# Cutting a growth-rate expansion at second order

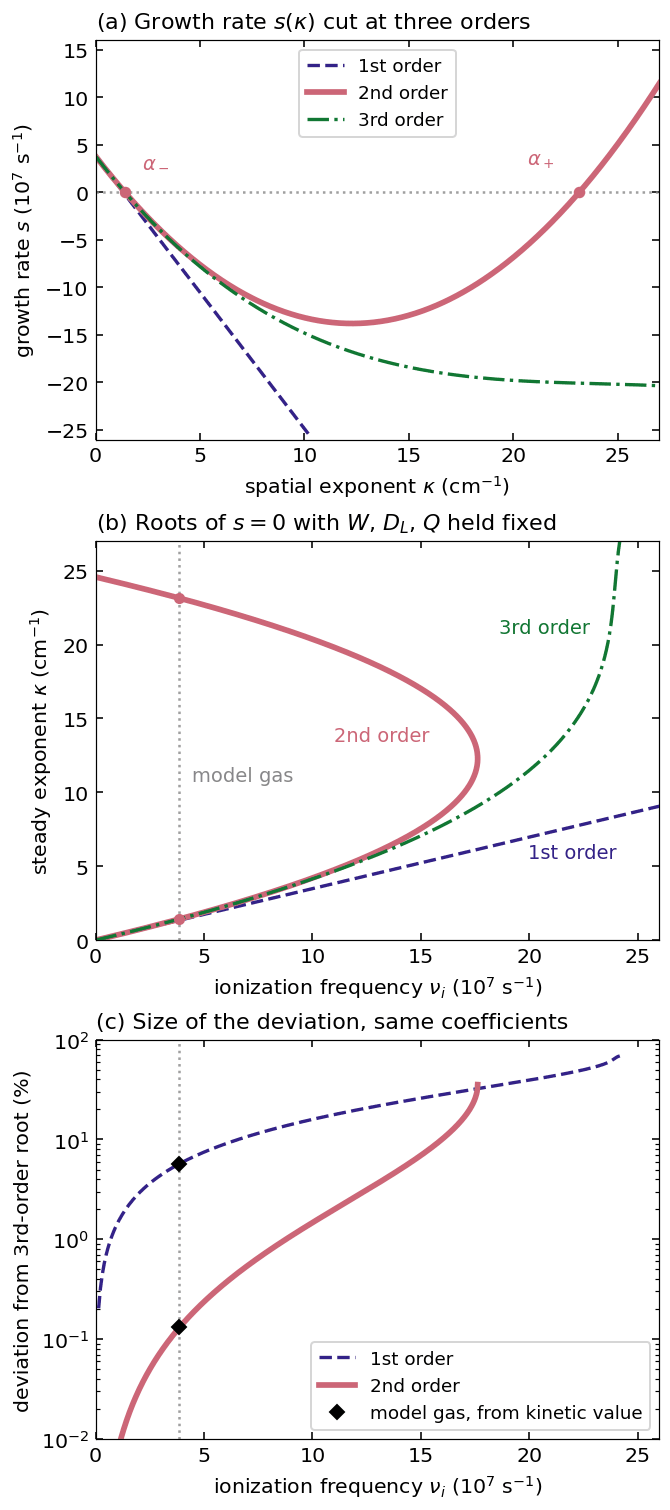

Electrons drifting through a model molecular gas have density $n\propto e^{\kappa z+st}$, with $z$ along the drift. A kinetic calculation supplies the coefficients of

$$s(\kappa)=\nu_i-W\kappa+D_L\kappa^2-Q\kappa^3+\dots$$

Here $\nu_i$ is the ionization frequency, $W$ the swarm's drift velocity, $D_L$ its longitudinal diffusion coefficient and $Q$ the third-order coefficient. Steady growth means $s=0$.

**Claim.** Where the second-order root ceases to exist, it is exactly twice the first-order root.

**Proof.** At second order, $\nu_i=W\kappa-D_L\kappa^2$. This is largest at $\kappa_*=W/2D_L$, where $\nu_i=W^2/4D_L$. First order gives $\kappa=\nu_i/W=W/4D_L=\kappa_*/2$. ∎

**Test.** In panel (b), start at the rightmost point of the salmon curve and go straight down to the dashed line: the height halves. On the way you cross the green curve about midway, near $\tfrac34\kappa_*$. Relative to green, both lower orders then miss by about $\tfrac14/\tfrac34=\tfrac13$, one high and one low. So the curves in panel (c) should meet near 33%, and they do, where the salmon curve ends.

At the diamonds, by contrast, the second-order term cuts the error about fortyfold. The turn-back belongs to the truncation, with coefficients held fixed, and not to the gas: the cubic term removes it.